Muonium is a muon with one bound electron, their spins coupled by a contact constant $A$. The curves assume an isotropic centre without relaxation. Polarization is averaged over time, and 1000 MHz is a chosen value.

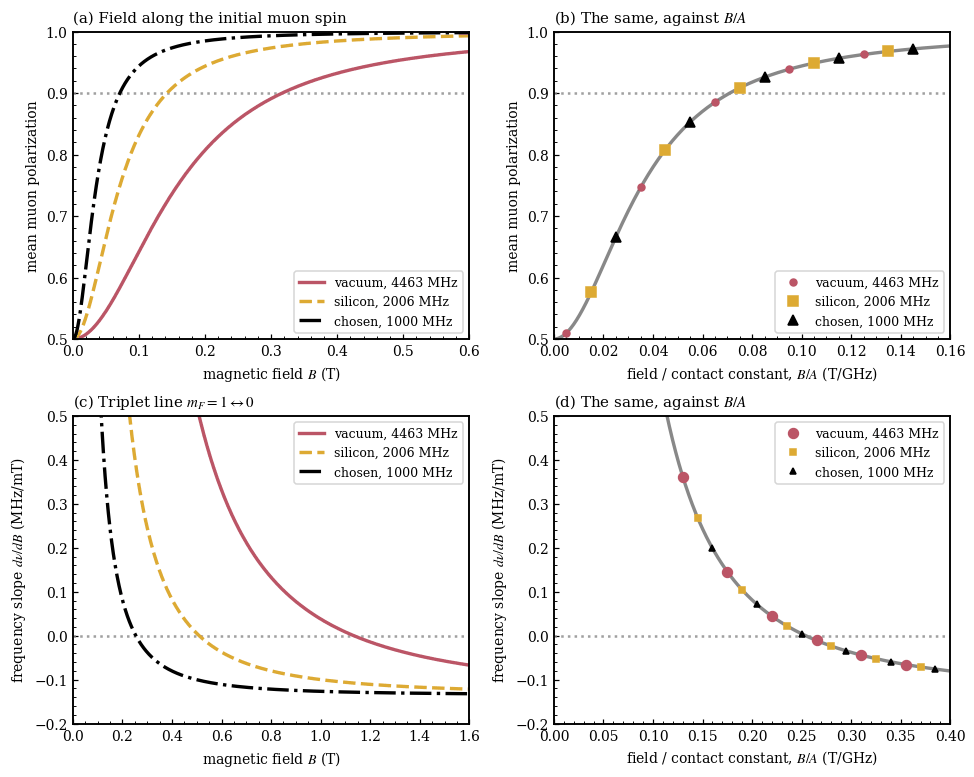

**1. Your magnet reaches 0.2 T along the initial muon spin. Which $A$ lets you keep a polarization of 0.9?**

In (b), the curve meets the dotted line near $B/A = 0.07$ T/GHz. So $A$ may be at most $0.2/0.07 \approx 2.9$ GHz: silicon qualifies, vacuum doesn't.

**2. Your field is slightly uneven across the sample. Where should you set it for a sharp triplet line in silicon?**

Set it where the dashed curve in (c) crosses zero. There, small field differences leave the frequency unchanged to first order.

**3. With that field along the initial spin, you detect the line by driving it and watching polarization drop. Is there enough to lose?**

Yes. At your field, the dashed curve in (a) is almost on its plateau.

**4. With a strong enough magnet, would silicon or vacuum better tolerate the same small field error around its zero?**

Compare the steepness at the two crossings in (c). Panel (d) shows one shared curve, so returning to $B$ stretches it in proportion to $A$. Vacuum's remaining frequency shift is therefore $4463/2006 \approx 2.2$ times smaller, but it needs 2.2 times the field.